# A decreasing function for complex-balanced mass action, with Frenkel pairs in a memory oxide

Let $c^*$ be a positive complex-balanced state of a mass-action network. Then the function

$$G(c)=\sum_l\left[c_l\ln\frac{c_l}{c_l^*}-c_l+c_l^*\right]$$

obeys $dG/dt\le 0$ along every positive solution. Equality holds exactly when the vector $\ln c-\ln c^*$ is orthogonal to the stoichiometric subspace. This is the Horn–Jackson result. Below it is derived twice, first by convexity and then by counting flow across cuts. At each **Predict** prompt, write down your answer before reading on.

## 1. The model and the conventions

Take a model memory oxide with three defect species: free oxygen vacancies V, free oxygen interstitials I, and close pairs P, each made of one vacancy and one interstitial still bound together. The perfect lattice is written $\varnothing$. The oxide is uniform, and its lattice-site concentration is constant and absorbed into the rate constants. The model has four reactions:

- $\varnothing\to P$, with rate $\gamma$ (a close pair forms);
- $P\to\varnothing$, with rate $\rho\,n_P$ (the pair recombines);
- $P\to V+I$, with rate $\delta\,n_P$ (the pair separates);
- $V+I\to\varnothing$, with rate $\kappa\,n_Vn_I$ (free partners annihilate).

A **complex** is a whole side of a reaction. Here the complexes are $\varnothing$, $P$ and $V+I$.

In general, let there be finitely many species and $m$ complexes. Complex $i$ is a vector $y_i$ of stoichiometric coefficients. In the species order (V, I, P), the three vectors are $(0,0,0)$, $(0,0,1)$ and $(1,1,0)$. The reaction $i\to j$ has the constant rate coefficient $k_{ij}>0$, and $k_{ij}=0$ means that it is absent. Put $k_{ii}=0$. Mass action reads

$$\frac{dc}{dt}=\sum_{i,j}k_{ij}\,c^{y_i}(y_j-y_i),\qquad c^{y}=\prod_l c_l^{\,y_l}.$$

The **stoichiometric subspace** $S$ is the span of the vectors $y_j-y_i$ of the reactions present.

Define the reference flows $J_{ij}=k_{ij}(c^*)^{y_i}$. The state $c^*$ is **complex balanced** if, at each complex, the total reference flow out equals the total reference flow in:

$$\sum_jJ_{ij}=\sum_jJ_{ji}\qquad\text{for each } i.$$

**Predict.** Does the one-way reaction $V+I\to\varnothing$ prevent complex balance in the oxide?

It does not. The three conditions are

$$\gamma=\rho n_P^*+\kappa n_V^*n_I^*,\qquad \gamma=(\rho+\delta)n_P^*,\qquad \delta n_P^*=\kappa n_V^*n_I^*.$$

The first follows from the other two, which give

$$n_P^*=\frac{\gamma}{\rho+\delta},\qquad n_V^*n_I^*=\frac{\delta n_P^*}{\kappa}.$$

Flow can return to a complex around a loop, so a reaction need not be balanced by its own reverse.

Two abbreviations serve both derivations:

$$\mu_l=\ln\frac{c_l}{c_l^*},\qquad a_i=\mu\cdot y_i.$$

Since $c^{y_i}=(c^*)^{y_i}e^{a_i}$, the actual rate of reaction $i\to j$ is $J_{ij}e^{a_i}$. For the oxide, $a_\varnothing=0$, $a_P=\ln(n_P/n_P^*)$ and $a_{VI}=\ln[n_Vn_I/(n_V^*n_I^*)]$.

## 2. Why G can serve as a Lyapunov function

Each term of $G$ is an integral:

$$c_l\ln\frac{c_l}{c_l^*}-c_l+c_l^*=\int_{c_l^*}^{c_l}\ln\frac{x}{c_l^*}\,dx.$$

**Predict.** What is the sign of this integral when $c_l<c_l^*$?

It is positive. The integrand is negative, and the integration runs downwards. For $c_l>c_l^*$ both signs are reversed, and the integral is again positive. Hence $G\ge0$, with $G=0$ at $c=c^*$ and nowhere else. The integral also gives $\partial G/\partial c_l=\mu_l$. What remains is the sign of $dG/dt$.

## 3. First derivation: a tangent line for each reaction

**Step 1: differentiate.** The chain rule gives

$$\frac{dG}{dt}=\mu\cdot\frac{dc}{dt}=\sum_{i,j}J_{ij}e^{a_i}(a_j-a_i).$$

**Predict.** Must every term of this sum be negative or zero?

No. A reaction with $a_j>a_i$ contributes a positive term. The sign of the sum therefore cannot be read off term by term. Steps 2 and 3 obtain it from a property of the exponential and the complex balance of the reference flows.

**Step 2: bound each term.** Let $h(x)=e^x-1-x$. Its derivative $e^x-1$ is negative for $x<0$ and positive for $x>0$, so $h(x)\ge h(0)=0$, with equality at $x=0$ alone. Put $x=b-a$ and multiply by $e^a$:

$$e^a(b-a)\le e^b-e^a,$$

with equality if and only if $a=b$. Geometrically, the exponential lies above its tangent at $a$.

Use this with $a=a_i$ and $b=a_j$, and multiply by $J_{ij}\ge0$:

$$\frac{dG}{dt}\le\sum_{i,j}J_{ij}\left(e^{a_j}-e^{a_i}\right).$$

**Predict.** What happens if you collect all the terms that contain one particular $e^{a_i}$?

**Step 3: collect by complex.** The factor $e^{a_i}$ appears with a plus sign for each reaction into complex $i$ and with a minus sign for each reaction out of it. Thus

$$\sum_{i,j}J_{ij}\left(e^{a_j}-e^{a_i}\right)=\sum_i e^{a_i}\left(\sum_jJ_{ji}-\sum_jJ_{ij}\right)=0,$$

because each bracket vanishes by complex balance. Therefore $dG/dt\le0$.

**Step 4: find the equality cases.** Keeping the difference that Step 2 discarded gives the identity

$$\frac{dG}{dt}=-\sum_{i,j}J_{ij}e^{a_i}\,h(a_j-a_i).$$

Every summand is nonnegative. For a reaction that is present, $J_{ij}>0$, because $c^*$ is positive. So $dG/dt=0$ if and only if $a_j=a_i$ for each reaction present, which means $\mu\cdot(y_j-y_i)=0$. These vectors span $S$, so the condition is that $\mu=\ln c-\ln c^*$ is orthogonal to $S$. This completes the first derivation.

## 4. Second derivation: flow across ordered cuts

This route makes no use of the tangent inequality. It ranks the complexes and asks how much flow crosses each dividing line in the ranking.

**Step 1: count net flow into complexes.** Let

$$N_i=\sum_j\left(J_{ji}e^{a_j}-J_{ij}e^{a_i}\right)$$

be the net actual flow into complex $i$. Grouping the rate equation by complexes gives $dc/dt=\sum_i y_iN_i$, and since $\partial G/\partial c_l=\mu_l$,

$$\frac{dG}{dt}=\sum_i a_iN_i.$$

Each reaction leaves one complex and enters another, so $\sum_iN_i=0$.

**Step 2: rank and regroup.** At the instant considered, number the complexes so that $a_1\ge a_2\ge\dots\ge a_m$. Let $Q_k=N_1+\dots+N_k$ be the net flow into the top $k$ complexes. Put $Q_0=0$, and note that $Q_m=0$. Substituting $N_k=Q_k-Q_{k-1}$ and regrouping gives

$$\frac{dG}{dt}=\sum_{k=1}^{m-1}(a_k-a_{k+1})\,Q_k.$$

The first factor is nonnegative by the ranking.

**Predict.** What sign must $Q_k$ have for the proof to succeed, and which flows contribute to it?

It must be negative or zero. Reactions inside the top group cancel from $Q_k$, and so do the balances of reactions lying wholly below it, which never enter. The crossing reactions remain:

$$Q_k=\sum_{i\le k<j}J_{ji}e^{a_j}-\sum_{i\le k<j}J_{ij}e^{a_i}.$$

**Step 3: balance the reference flow across the cut.** Add the complex-balance conditions for $i=1,\dots,k$. Internal flows cancel again, leaving equal reference flows upwards and downwards:

$$F_k=\sum_{i\le k<j}J_{ji}=\sum_{i\le k<j}J_{ij}.$$

**Step 4: compare the actual flows.** An upward reaction starts at a complex ranked $k+1$ or lower, so its factor is at most $e^{a_{k+1}}$. A downward reaction starts at a complex ranked $k$ or higher, so its factor is at least $e^{a_k}$. Hence

$$Q_k\le-\left(e^{a_k}-e^{a_{k+1}}\right)F_k\le0.$$

Inserting this into the regrouped sum proves the decrease and also bounds its rate:

$$\frac{dG}{dt}\le-\sum_{k=1}^{m-1}(a_k-a_{k+1})\left(e^{a_k}-e^{a_{k+1}}\right)F_k\le0.$$

**Step 5: find the equality cases.** Suppose $dG/dt=0$, but some reaction present joins complexes with different values of $a$. Somewhere between their two ranks there is a strict drop $a_k>a_{k+1}$. The reaction crosses that cut, so $F_k>0$.

**Predict.** Why is this a contradiction?

The corresponding term in the last bound is strictly negative, and no other term can compensate for it. So $dG/dt=0$ forces $\mu\cdot(y_j-y_i)=0$ for each reaction present, which is orthogonality to $S$. Conversely, if $\mu$ is orthogonal to $S$, then $dG/dt=\mu\cdot dc/dt=0$, because $dc/dt$ lies in $S$. This completes the second derivation.

## 5. Follow the oxide through both routes

Use assumed rate parameters: $\gamma$ = 2 × 10¹⁸ cm⁻³ s⁻¹, $\rho$ = 3 s⁻¹, $\delta$ = 1 s⁻¹ and $\kappa$ = 5 × 10⁻¹⁹ cm³ s⁻¹. All results in this section belong to this model. Choose the reference state with $n_V^*=n_I^*$. The balance conditions give $n_P^*$ = 5.00 × 10¹⁷ cm⁻³ and $n_V^*$ = 1.00 × 10¹⁸ cm⁻³.

Let the present state be $n_V=n_I$ = 2 × 10¹⁸ cm⁻³ and $n_P$ = 10¹⁷ cm⁻³. Then $a_{VI}$ = 1.39, $a_\varnothing=0$ and $a_P$ = −1.61. At this state $G$ = 1.01 × 10¹⁸ cm⁻³.

**Predict.** Which reactions raise $G$ at this instant?

They are the ones that lead to a complex with larger $a$: $P\to\varnothing$ and $P\to V+I$. The table compares each contribution with its tangent bound, both in cm⁻³ s⁻¹.

| Reaction | $J_{ij}e^{a_i}(a_j-a_i)$ | $J_{ij}(e^{a_j}-e^{a_i})$ |
|---|---|---|
| $\varnothing\to P$ | −3.22 × 10¹⁸ | −1.60 × 10¹⁸ |
| $P\to\varnothing$ | 4.83 × 10¹⁷ | 1.20 × 10¹⁸ |
| $P\to V+I$ | 3.00 × 10¹⁷ | 1.90 × 10¹⁸ |
| $V+I\to\varnothing$ | −2.77 × 10¹⁸ | −1.50 × 10¹⁸ |

The last column adds to zero. The contributions add to $dG/dt$ = −5.21 × 10¹⁸ cm⁻³ s⁻¹.

$dG/dt$ and its contributions from the four reactions are plotted against $n_P$, with $n_V=n_I$ held at 2 × 10¹⁸ cm⁻³ and the rate parameters unchanged. The contributions of $\varnothing\to P$ and $P\to\varnothing$ change sign in opposite directions at $n_P^*$, yet the sum stays negative over the whole range shown.

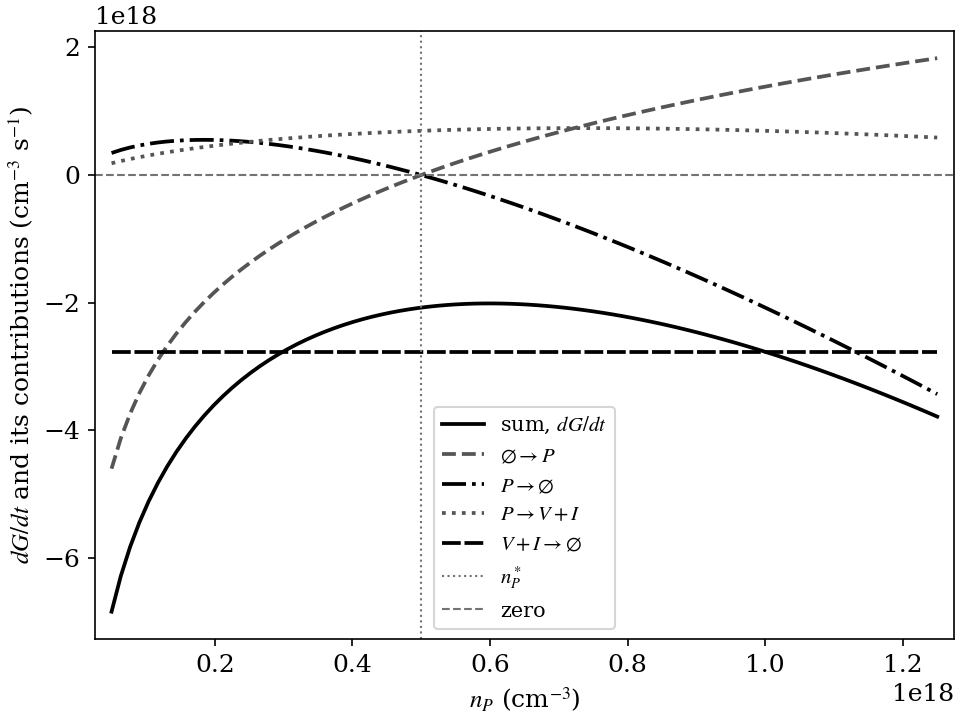

For the second route the ranking is $V+I$, then $\varnothing$, then $P$. The cut below $V+I$ carries the reference flow $F_1=\kappa n_V^*n_I^*$ each way. The cut above $P$ carries $F_2=\gamma$ each way. The cut bound becomes

$$-\frac{dG}{dt}\ge a_{VI}\left(e^{a_{VI}}-1\right)F_1+(-a_P)\left(1-e^{a_P}\right)F_2.$$

Its right-hand side is 4.65 × 10¹⁸ cm⁻³ s⁻¹, which is 89.4 percent of the actual decrease rate.

## 6. What does equality mean?

In the oxide, $S$ is spanned by $(0,0,1)$ and $(1,1,-1)$.

**Predict.** Which vectors $\mu$ are orthogonal to both?

They are $\mu=\lambda(1,-1,0)$ with $\lambda$ real. So $dG/dt$ vanishes on the curve

$$n_V=n_V^*e^{\lambda},\qquad n_I=n_I^*e^{-\lambda},\qquad n_P=n_P^*.$$

For example, multiply $n_V^*$ by 4 and divide $n_I^*$ by 4. The product $n_Vn_I$ is unchanged, and all three concentrations are stationary. Yet $G$ = 2.95 × 10¹⁸ cm⁻³, which is not zero. Equality in $dG/dt\le0$ therefore does not by itself imply $c=c^*$.

The missing information is a conservation law. All four reactions preserve $n_V-n_I$, and the example has a different value of this difference from the reference state.

In general, suppose that $c-c^*$ lies in $S$ and that $\mu$ is orthogonal to $S$. Then

$$0=\mu\cdot(c-c^*)=\sum_l(c_l-c_l^*)\ln\frac{c_l}{c_l^*}.$$

Both factors in each term have the same sign, so each term is nonnegative and vanishes only at $c_l=c_l^*$. Hence $c=c^*$. Among positive states with the same conserved quantities as $c^*$, $G$ therefore decreases strictly except at $c^*$ itself. By Lyapunov's theorem, $c^*$ is locally asymptotically stable within that set.

## 7. What each route assumes

Both routes assume finitely many species and complexes, a uniform system, mass-action rates with constant coefficients, a positive complex-balanced $c^*$, and a solution whose concentrations are positive during the time considered. Neither assumes that reactions are reversible or balanced in pairs.

**The tangent route** assumes balance at each separate complex and uses the convexity of the exponential. It yields an identity for $dG/dt$ as a sum over reactions.

**The cut route** uses balance across each cut in the ranking, and needs from the exponential only that it increases. It yields a bound on the decrease rate in terms of the cut flows.

**Predict.** Does the cut route require less of $c^*$?

It does not. Subtracting the balance condition for the top $k-1$ complexes from that for the top $k$ returns the condition at complex $k$. The two routes thus make the same demand on the reference state, but use different properties of the exponential.